\section{Finite beam width in the Goos--H\"anchen shifts}
\label{app:width}

\subsection{Wide-beam result}

A beam travels in a dense medium of refractive index $n_1$ and meets a plane interface with a medium of index $n_2<n_1$. Both media are non-magnetic, isotropic and free of absorption, and each fills a half-space. With $n=n_2/n_1$, the critical angle is $\theta_c=\arcsin n$. For an angle of incidence $\theta>\theta_c$, a wide beam leaves the interface displaced, perpendicular to its path, by
\begin{equation}
D_s=\frac{\lambda_1}{\pi}\,\frac{\sin\theta}{g},\qquad
D_p=\frac{D_s}{h},
\label{eq:wide}
\end{equation}
where
\begin{equation}
g=\sqrt{\sin^2\theta-n^2},\qquad
h=\frac{\sin^2\theta}{n^2}-\cos^2\theta .
\label{eq:gh}
\end{equation}
Here $\lambda_1$ is the wavelength in the dense medium and $k_1=2\pi/\lambda_1$. The assumption examined in this appendix is the word ``wide''. The derivation below keeps the beam width finite, recovers Eq.~\eqref{eq:wide} as a limit and gives the first correction to it.

The time factor is $e^{-i\omega t}$. The field $\psi$ is the component normal to the plane of incidence: the electric field for $s$ polarisation and the magnetic field for $p$ polarisation. The beam is uniform along that normal, so the problem is two-dimensional. Beyond the critical angle the normal wave numbers are $k_1\cos\theta$ in the dense medium and $ik_1g$ in the other, and the Fresnel coefficients for $\psi$ are
\begin{equation}
r_s=\frac{\cos\theta-ig}{\cos\theta+ig},\qquad
r_p=\frac{n^2\cos\theta-ig}{n^2\cos\theta+ig}.
\label{eq:fresnel}
\end{equation}
Both have modulus 1, so $r=e^{i\varphi}$ with
\begin{equation}
\varphi_s=-2\arctan\frac{g}{\cos\theta},\qquad
\varphi_p=-2\arctan\frac{g}{n^2\cos\theta}.
\label{eq:phases}
\end{equation}
Differentiation, with $dg/d\theta=\sin\theta\cos\theta/g$, gives
\begin{equation}
-\frac{1}{k_1}\frac{d\varphi_s}{d\theta}=\frac{2\sin\theta}{k_1g},\qquad
-\frac{1}{k_1}\frac{d\varphi_p}{d\theta}=\frac{2\sin\theta}{k_1gh}.
\label{eq:slopes}
\end{equation}
Since $2/k_1=\lambda_1/\pi$, these are the two expressions in Eq.~\eqref{eq:wide}. Thus $D(\theta)=-k_1^{-1}\,d\varphi/d\theta$ for either polarisation. It remains to show how this function of a single angle is related to the displacement of a beam, which contains many angles.

\subsection{Where the width enters}

Let $\theta_0$ be the angle of incidence of the beam axis. A plane-wave component at the angle $\theta_0+\delta$ has the transverse wave number $q=k_1\sin\delta$ relative to the axis. Let $\zeta$ run along the reflected axis predicted by geometrical optics, and let $\xi$ run perpendicular to it in the plane of incidence, positive towards the forward direction along the interface. Both are measured from the point where the incident axis meets the interface. The reflected field is then
\begin{equation}
\psi(\xi,\zeta)=\int A(q)\,e^{i\varphi(q)}\,
e^{iq\xi+i\zeta\sqrt{k_1^2-q^2}}\,dq .
\label{eq:field}
\end{equation}
The incident beam has its waist at the origin, and its spectrum $A(q)$ is real, even and smooth. It vanishes outside an interval $|q|<Q$, where $Q$ is $k_1$ times the sine of the smaller of $\theta_0-\theta_c$ and $\pi/2-\theta_0$. Every component is therefore totally reflected.

The displacement is defined as the centroid of $|\psi|^2$ over $\xi$ at fixed $\zeta$. Multiplication of $\psi$ by $\xi$ corresponds to the operator $i\,d/dq$ acting on its spectrum, and the boundary terms vanish with $A$. Parseval's theorem gives
\begin{equation}
\langle\xi\rangle=
-\left\langle\frac{d\varphi}{dq}\right\rangle
+\zeta\left\langle\frac{q}{\sqrt{k_1^2-q^2}}\right\rangle ,
\qquad
\langle f\rangle=\frac{\int A^2 f\,dq}{\int A^2\,dq}.
\label{eq:centroid}
\end{equation}
The second average is zero, because its integrand is odd. The centroid thus runs parallel to the geometrical axis, and the displacement is the same at every $\zeta$. With $dq=k_1\cos\delta\,d\delta$, what remains is
\begin{equation}
\langle\xi\rangle=\left\langle
\frac{D(\theta_0+\delta)}{\cos\delta}\right\rangle .
\label{eq:average}
\end{equation}

This is the step at which the assumption enters. Equation~\eqref{eq:wide} replaces the average over the spectrum by the value at its centre, $\delta=0$. The replacement becomes exact in the limit $\langle q^2\rangle\to0$ at fixed $\theta_0>\theta_c$. In terms of the phase, it keeps the part of $\varphi(q)$ that is linear in $q$, which translates the beam without changing its shape.

\subsection{First correction}

Put $u=q/k_1=\sin\delta$. To second order in $u$,
\begin{equation}
\frac{D(\theta_0+\arcsin u)}{\sqrt{1-u^2}}
=D+D'u+\frac{D''+D}{2}\,u^2+\dots ,
\label{eq:taylor}
\end{equation}
where primes denote derivatives with respect to $\theta$, and the right-hand side is evaluated at $\theta_0$. The term $D$ in the coefficient of $u^2$ comes from the factor $1/\cos\delta$. The linear term averages to zero because $A^2$ is even. A quadratic part of the phase therefore leaves the centroid in place, and the cubic part gives the first correction:
\begin{equation}
\Delta D=\frac{D''+D}{2k_1^2}\,\langle q^2\rangle .
\label{eq:general}
\end{equation}

For a Gaussian beam with the waist field $e^{-\xi^2/w^2}$, the spectrum is proportional to $e^{-q^2w^2/4}$. Its square has the second moment $\langle q^2\rangle=1/w^2$. To meet the condition on $A$, the Gaussian is multiplied by an even smooth window that equals 1 for $|q|w\le8$ and falls to zero before $|q|=Q$. This requires $Qw>8$. The part of the Gaussian second moment that lies beyond $|q|w=8$ is
\begin{equation}
\operatorname{erfc}\!\left(\frac{8}{\sqrt2}\right)
+8\sqrt{\frac{2}{\pi}}\,e^{-32}<10^{-12}
\label{eq:tail}
\end{equation}
of the whole, and it is dropped. The relative correction becomes
\begin{equation}
\frac{\Delta D}{D}=\frac{C}{2(k_1w)^2},\qquad
C=1+\frac{D''}{D}.
\label{eq:relative}
\end{equation}

For $s$ polarisation, two differentiations of $\sin\theta/g$ give
\begin{equation}
\frac{D_s'}{D_s}=-\frac{n^2\cos\theta}{g^2\sin\theta},\qquad
C_s=1+\frac{n^2\,(g^2+3\cos^2\theta)}{g^4}.
\label{eq:cs}
\end{equation}
For $p$ polarisation, write $m=1+1/n^2$, so that $h=m\sin^2\theta-1$. Then $h'=2m\sin\theta\cos\theta$ and $h''=2m(\cos^2\theta-\sin^2\theta)$. The quotient $D_p=D_s/h$ obeys
\begin{equation}
\frac{D_p''}{D_p}=\frac{D_s''}{D_s}
-2\,\frac{D_s'}{D_s}\frac{h'}{h}
+2\left(\frac{h'}{h}\right)^2-\frac{h''}{h},
\label{eq:quotient}
\end{equation}
and insertion of the derivatives yields
\begin{equation}
\begin{split}
C_p={}&C_s+\frac{4(1+n^2)\cos^2\theta}{g^2h}
+\frac{8m^2\sin^2\theta\cos^2\theta}{h^2}\\
&-\frac{2m(\cos^2\theta-\sin^2\theta)}{h}.
\end{split}
\label{eq:cp}
\end{equation}

The signs follow from these forms. Every term of $C_s$ is positive, so a finite width increases the $s$ shift at this order. Beyond the critical angle $h>mn^2-1=n^2>0$. Because $m\sin^2\theta=h+1>h$, the third term of Eq.~\eqref{eq:cp} exceeds $8m\cos^2\theta/h$ and so outweighs the last term. Hence $C_p>C_s$ for $\theta_c<\theta<\pi/2$: the relative correction is larger for $p$ than for $s$ polarisation.

\subsection{Approach to the critical angle}

The coefficients grow as $\theta_0$ approaches $\theta_c$. To leading order in the distance $\epsilon=\theta_0-\theta_c$,
\begin{equation}
g^2\simeq2n\sqrt{1-n^2}\,\epsilon .
\label{eq:gsmall}
\end{equation}
The term in $g^{-4}$ then dominates both $C_s$ and $C_p$, since $h$ tends to the non-zero value $n^2$. Its numerator tends to $3n^2(1-n^2)$, and the index ratio cancels:
\begin{equation}
C\simeq\frac{3}{4\epsilon^2},\qquad
\frac{\Delta D}{D}\simeq\frac{3}{8\,(k_1w\,\epsilon)^2}.
\label{eq:critical}
\end{equation}
The beam has the root-mean-square angular spread $1/(k_1w)$ to leading order. The correction near the critical angle is therefore set by the square of the ratio of this spread to the distance from the critical angle. Equation~\eqref{eq:critical} presupposes that the spectrum stays beyond the critical angle, so $w$ has to grow as $\epsilon$ shrinks.

\subsection{Silicon to silica at \texorpdfstring{1310}{1310} nm}

The example is a model of the interface from silicon to SiO$_2$, with the assumed real indices $n_1=3.5$ and $n_2=1.45$. The vacuum wavelength is 1310~nm and the beam axis is incident at 40$^\circ$. All results that follow belong to this model. The wavelength in the dense medium is 374.3~nm, the index ratio is $n=0.4143$ and the critical angle is 24.5$^\circ$. The wide-beam shifts from Eq.~\eqref{eq:wide} are
\begin{equation}
D_s=155.8~\mathrm{nm},\qquad
D_p=85.59~\mathrm{nm}.
\label{eq:numbers}
\end{equation}
The coefficients of the correction are $C_s=6.89$ and $C_p=39.1$.

How close to the critical angle must the beam axis lie for the limiting form $C\simeq3/(4\epsilon^2)$ to hold? The figure shows both coefficients and this limit against $\epsilon=\theta_0-\theta_c$ at the fixed index ratio $n=0.4143$, with a vertical line at the beam axis of the example. At $\epsilon=1^\circ$ the coefficient $C_s$ is still 0.96 times the limiting value, whereas $C_p$ is already 1.7 times as large as the limit and joins it only much closer to the critical angle.

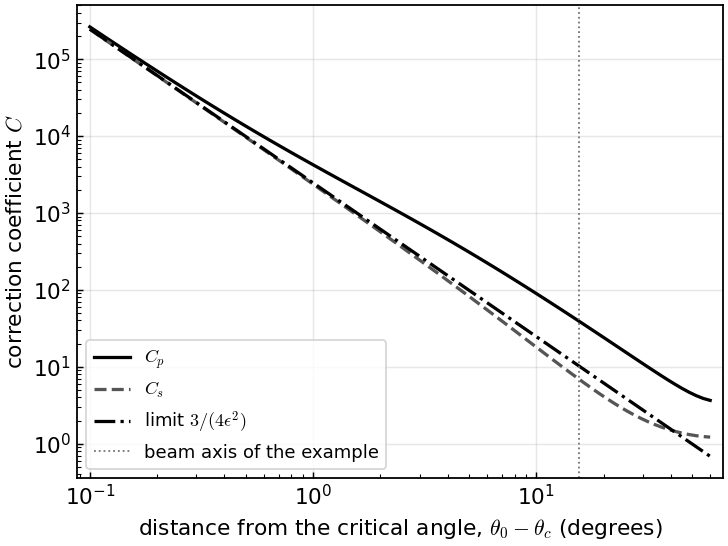

Take first an assumed waist parameter $w=2000$~nm, for which $k_1w=33.6$. The condition $Qw>8$ is met, since $Qw=8.99$. Equation~\eqref{eq:relative} gives
\begin{equation}
\Delta D_s=0.476~\mathrm{nm},\qquad
\Delta D_p=1.48~\mathrm{nm},
\label{eq:corrections}
\end{equation}
or 0.306\,\% of $D_s$ and 1.73\,\% of $D_p$. The $p$ shift is the smaller of the two, yet it receives the larger correction in length as well as in proportion. The difference $D_s-D_p$ accordingly shrinks by 1.01~nm.

The size of the omitted higher orders follows from Eq.~\eqref{eq:average} itself, with the average taken numerically over $|q|w\le8$. Table~\ref{tab:width} compares this full change with the first correction, for the waist above and for two wider assumed waists.

\begin{table}[ht]
\centering
\caption{Change of the shifts caused by a finite waist parameter $w$ in the model interface, in nm. ``First'' is the first correction, and ``full'' is the average over the spectrum minus the wide-beam value.}
\label{tab:width}
\begin{tabular}{rrrrr}
\hline
$w$ (nm) & $s$, first & $s$, full & $p$, first & $p$, full\\
\hline
2000 & 0.476 & 0.490 & 1.48 & 1.55\\
5000 & 0.0762 & 0.0765 & 0.238 & 0.239\\
10000 & 0.0190 & 0.0191 & 0.0594 & 0.0595\\
\hline
\end{tabular}
\end{table}

At the smallest waist, the first correction supplies 97.2\,\% of the full change for $s$ and 95.8\,\% for $p$ polarisation. The next term of the expansion scales as $w^{-4}$, because odd powers of $q$ average to zero. Relative to the first correction it falls as $w^{-2}$.

Equation~\eqref{eq:relative} can also be solved for the waist at which the first correction equals a chosen length $\tau$:
\begin{equation}
w_\tau=\frac{1}{k_1}\sqrt{\frac{C\,D}{2\tau}} .
\label{eq:tolerance}
\end{equation}
For an assumed tolerance $\tau=0.1$~nm, this gives $w_\tau=4360$~nm for $s$ and 7710~nm for $p$ polarisation. At waists above the larger of these values, the first correction to either wide-beam shift in the model stays below the tolerance.